# Margin comments on the widths of $4d^N\to4d^{N-1}4f$ arrays

**At the data.** In$^{9+}$ has 40 electrons. With 36 of them in the closed shells through $4p$, four remain in $4d$, and the array to be analysed is $4d^4\to4d^3 4f$. One set of In$^{9+}$ radial functions is kept fixed while the number $N$ of $4d$ electrons is changed, so the cases $N=1$ and $N=8$ are formal occupations that share the same Slater and spin-orbit integrals. The $4f$ spin-orbit constant is set to zero, an assumption of the model. The following standard deviations $s_N$ of the transition energy, of the kind such a calculation yields, are made for the exercise.

| $N$ | array | $s_N$ (eV) |
|---|---|---|
| 1 | $4d\to4f$ | 0.51 |
| 4 | $4d^4\to4d^3 4f$ | 2.60 |
| 8 | $4d^8\to4d^7 4f$ | 2.31 |

They are rounded to 0.01 eV, so each differs from its unrounded value by at most $h=$ 0.005 eV. Wanted are the $4d$ spin-orbit constant $\zeta$ and the Coulomb standard deviation $C_2$ of $4d^2\to4d4f$.

**At "variance".** Let $D$ be one component of the electric dipole operator, restricted to $4d\to4f$, and let $a$ and $b$ run over all states of the lower and upper configuration. Each line has the weight $|\langle b|D|a\rangle|^2$, with no population or frequency factor. The Hamiltonian acts within each configuration separately. With

$$W=H_{\rm up}D-DH_{\rm low},\qquad \langle b|W|a\rangle=(E_b-E_a)\langle b|D|a\rangle ,$$

the mean and variance are traces over all states of $4d^N$:

$$\mu=\frac{\mathrm{Tr}\,D^\dagger W}{\mathrm{Tr}\,D^\dagger D},\qquad s_N^2=\frac{\mathrm{Tr}\,W^\dagger W}{\mathrm{Tr}\,D^\dagger D}-\mu^2 .$$

No state has to be diagonalised. Rotational invariance makes the choice of component immaterial.

**At "Coulomb part".** Write $D=\sum D_{a\gamma}f_a^\dagger d_\gamma$, where from here on $a$ labels the $4f$ spin orbitals and Greek letters the ten $4d$ spin orbitals. The central-field energies and the closed shells contribute a constant times $D$ to $W$. They move the mean and leave the variance alone. The interaction among the open-shell electrons contributes

$$W_C=\tfrac12\sum w_{a\alpha;\beta\gamma}\,f_a^\dagger d_\alpha^\dagger d_\beta d_\gamma,\qquad w_{a\alpha;\beta\gamma}=-w_{a\alpha;\gamma\beta}.$$

This form holds for $4d$–$4d$ repulsion, because its commutator with $d_\gamma$ leaves one creator and two annihilators. It also holds for $4d$–$4f$ direct and exchange terms, because their $4f$ annihilator is used up by the electron that $D$ has just created.

**At "the mean shifts with $N$".** The contraction $\sum_\alpha w_{a\alpha;\alpha\gamma}$ defines a one-electron operator from $4d$ to $4f$ with the same orbital and spin rank as $D$. By the Wigner–Eckart theorem it is a multiple of $D$; call it $9\kappa D_{a\gamma}$. The coefficient $\kappa(\delta_{\alpha\beta}D_{a\gamma}-\delta_{\alpha\gamma}D_{a\beta})$ has this very contraction, and the operator it generates is $\kappa(N-1)D$, since $N-1$ electrons stay in $4d$. Hence

$$W_C=\kappa(N-1)D+T,$$

where the coefficients $w^0$ of $T$ satisfy $\sum_\alpha w^0_{a\alpha;\alpha\gamma}=0$. The first term is a shift common to the whole array, and $T$ carries the width.

**At "parabola".** Two kinds of term occur in $T$.

1. If $\alpha,\beta,\gamma$ differ, the term acts on determinants that contain $\beta$ and $\gamma$ but not $\alpha$. There are $\binom{7}{N-2}$ of them. Removing one given electron, as $D$ does, is possible in $\binom{9}{N-1}$ determinants. The ratio is
$$\frac{\binom{7}{N-2}}{\binom{9}{N-1}}=\frac{(N-1)(10-N)}{72}.$$

2. If $\alpha$ coincides with one of the annihilated orbitals, the term is $\left(\sum_\alpha c_\alpha n_\alpha\right)d_\gamma$, with $\sum_\alpha c_\alpha=0$ over the nine orbitals other than $\gamma$. Put $k=N-1$. Averages over the determinants are $\langle n_\alpha\rangle=k/9$ and $\langle n_\alpha n_\beta\rangle=k(k-1)/72$ for $\alpha\ne\beta$. The vanishing sum then gives
$$\Big\langle\Big|\sum_\alpha c_\alpha n_\alpha\Big|^2\Big\rangle=\sum_\alpha|c_\alpha|^2\left[\frac k9-\frac{k(k-1)}{72}\right]=\frac{k(9-k)}{72}\sum_\alpha|c_\alpha|^2 .$$

Since $k(9-k)=(N-1)(10-N)$, both kinds scale alike. Terms that change the occupations differently have no common trace. Moreover $\mathrm{Tr}\,D^\dagger T=0$, because the average of $\sum c_\alpha n_\alpha$ vanishes. Therefore, at fixed Slater integrals,

$$\sigma_C^2(N)=g_N C_2^2,\qquad g_N=\frac{(N-1)(10-N)}8 .$$

At $N=1$ there is no partner electron. At $N=10$ the lower configuration is a single $^1S$ state, from which $D$ reaches only one state, that of the single $^1P$ term of $4d^9 4f$. The Coulomb variance vanishes in both cases.

**At "ten orbitals": a small case.** For a shell of $M$ spin orbitals the same counting gives the factor $(N-1)(M-N)/(M-2)$, provided the contraction is again a multiple of the transition operator. Take spinless electrons in a $d$ shell, $M=5$, with energy $A\,L(L+1)$, and let the transition operator move one of them to an $s$ orbital without interaction. For $N=2$ the lower terms are $L=1$ with three states and $L=3$ with seven, and their energies differ by $(3\cdot4-1\cdot2)A$, while the upper states all have $L=2$ and share one energy. Each lower state has the same total strength, so the variance is $\frac3{10}\cdot\frac7{10}\,(3\cdot4-1\cdot2)^2A^2=$ 21 $A^2$. For $N=3$ the law demands $\frac43$ of this, 28 $A^2$, and the trace over the ten three-electron determinants gives that value.

**At "adds without a cross term".** Spin-orbit coupling is a one-electron operator, so its part $\Lambda$ of $W$ has the form $\sum\lambda_{a\gamma}f_a^\dagger d_\gamma$. Two traces vanish:

- $\mathrm{Tr}\,\Lambda^\dagger T=0$, by the zero contraction of $T$.
- $\mathrm{Tr}\,D^\dagger\Lambda=0$, because $\Lambda$ is linear in the spin matrices, whose trace is zero, and $D$ does not act on spin.

The second trace also removes the cross term with the common shift. What remains is $\mathrm{Tr}\,\Lambda^\dagger\Lambda/\mathrm{Tr}\,D^\dagger D$. Numerator and denominator both contain $\binom{9}{N-1}$, so this variance does not depend on $N$ and can be found at $N=1$.

There the $4d$ levels lie at $-\frac32\zeta$ for $j=\frac32$ and at $+\zeta$ for $j=\frac52$. With an unsplit $4f$ level their total strengths are in the ratio $4:6$. The mean is zero and the variance is $\frac{4}{10}\cdot\frac94\zeta^2+\frac6{10}\zeta^2=\frac32\zeta^2$. The forward model is

$$s_N^2=\tfrac32\zeta^2+g_NC_2^2 .$$

**At "one width is not enough".** The In$^{9+}$ array supplies one equation for two unknowns. The case $N=1$ supplies the second, with $g_1=0$ and $g_4=\frac94$:

$$\zeta=\sqrt{\tfrac23}\,s_1,\qquad C_2^2=\tfrac49\,(s_4^2-s_1^2).$$

The data give $\zeta=$ 0.416 eV and $C_2=$ 1.70 eV. The Coulomb standard deviation of the In$^{9+}$ array itself is $\sigma_C(4)=\frac32C_2=$ 2.55 eV. Spin-orbit coupling supplies 3.8 percent of the variance of this array.

**At "rounded".** The first relation is linear, so $|\delta\zeta|\le\sqrt{2/3}\,h=$ 0.0041 eV. In the second, the worst case has $s_4$ too small and $s_1$ too large, or the reverse. The squares of $h$ cancel:

$$(s_4\pm h)^2-(s_1\mp h)^2=s_4^2-s_1^2\pm2h(s_4+s_1).$$

Hence $|\delta(C_2^2)|\le\frac89h(s_4+s_1)=$ 0.014 eV$^2$. Division by $2C_2$ gives, to first order, $|\delta C_2|\le$ 0.0041 eV. For the In$^{9+}$ Coulomb width the corresponding bound is $h(s_4+s_1)/\sigma_C(4)=$ 0.0061 eV.

These are bounds for rounding. They contain no allowance for a change of the integrals with $N$, which the premise excludes.

**At "the third datum".** The width at $N=8$ was not used, so it can test the law. With $g_8=\frac74$, elimination of both parameters leaves

$$s_8^2=\tfrac29s_1^2+\tfrac79s_4^2 .$$

The right side is the squared length of the vector $(\sqrt{2/9}\,s_1,\sqrt{7/9}\,s_4)$. Errors of at most $h$ in both entries add a vector no longer than $h$, and by the triangle inequality the predicted $s_8$ moves by at most $h$. The tabulated $s_8$ has its own error of at most $h$. Prediction and table may therefore differ by $2h$. The prediction is 2.306 eV against the tabulated 2.31 eV, which lies within that limit.

A law proportional to $N-1$, without the factor for the holes, would give 3.93 eV. Its lowest value under rounding still exceeds the highest value that the table allows, so the data reject it.

The plot below shows $s_N$ under both laws, drawn as continuous curves although only whole $N$ have a meaning, with the spin-orbit constant held at $\zeta=$ 0.416 eV and the Coulomb part of each law fixed by the width at $N=4$. Both curves pass through the points at $N=1$ and $N=4$, but only the one with the factor for the holes turns over and meets the point at $N=8$. At $N=10$ it is back at the spin-orbit width of 0.51 eV, while the other keeps rising.

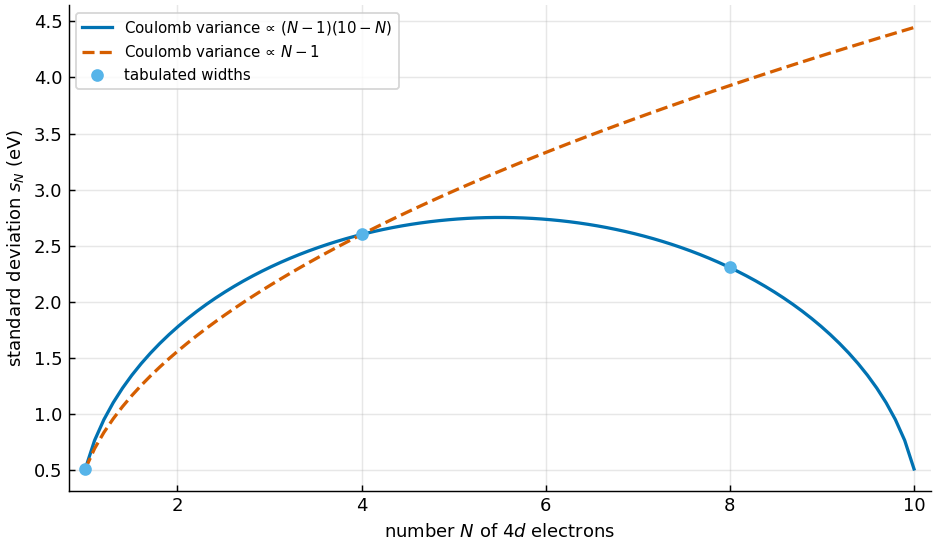

**At "which pair of arrays".** Suppose the case $N=1$ were missing. The other two widths would still fix the spin-orbit variance,

$$\tfrac32\zeta^2=\tfrac12\,(9s_8^2-7s_4^2),$$

but with an error of up to $h(9s_8+7s_4)+h^2$. The numbers are 0.35 eV$^2$ for the value and 0.19 eV$^2$ for the bound, which is more than half the value. The case $N=1$ gives 0.26 eV$^2$ with a bound of $2hs_1+h^2=$ 0.005 eV$^2$. The loss comes from subtracting two large Coulomb variances whose factors $g_4$ and $g_8$ lie close together.

**At "$4f$ splitting set to zero".** Let the $4f$ constant be $\zeta_f$ instead. The $4f$ levels then lie at $-2\zeta_f$ for $j=\frac52$ and $+\frac32\zeta_f$ for $j=\frac72$. The line strengths for $\frac32\to\frac52$, $\frac52\to\frac52$ and $\frac52\to\frac72$ are in the ratio $14:1:20$, and the variance becomes

$$s_1^2=\tfrac32\zeta^2-4\zeta\zeta_f+3\zeta_f^2 .$$

One width fixes this combination and not its two constants. Differentiation at fixed $s_1$ and $\zeta_f=0$ gives $d\zeta/d\zeta_f=\frac43$: to first order, a small positive $\zeta_f$ raises the inferred $\zeta$ by $\frac43\zeta_f$. The inferred $C_2$ does not change, because it depends on $s_1^2$ as a whole, whichever shell supplies the spin-orbit variance.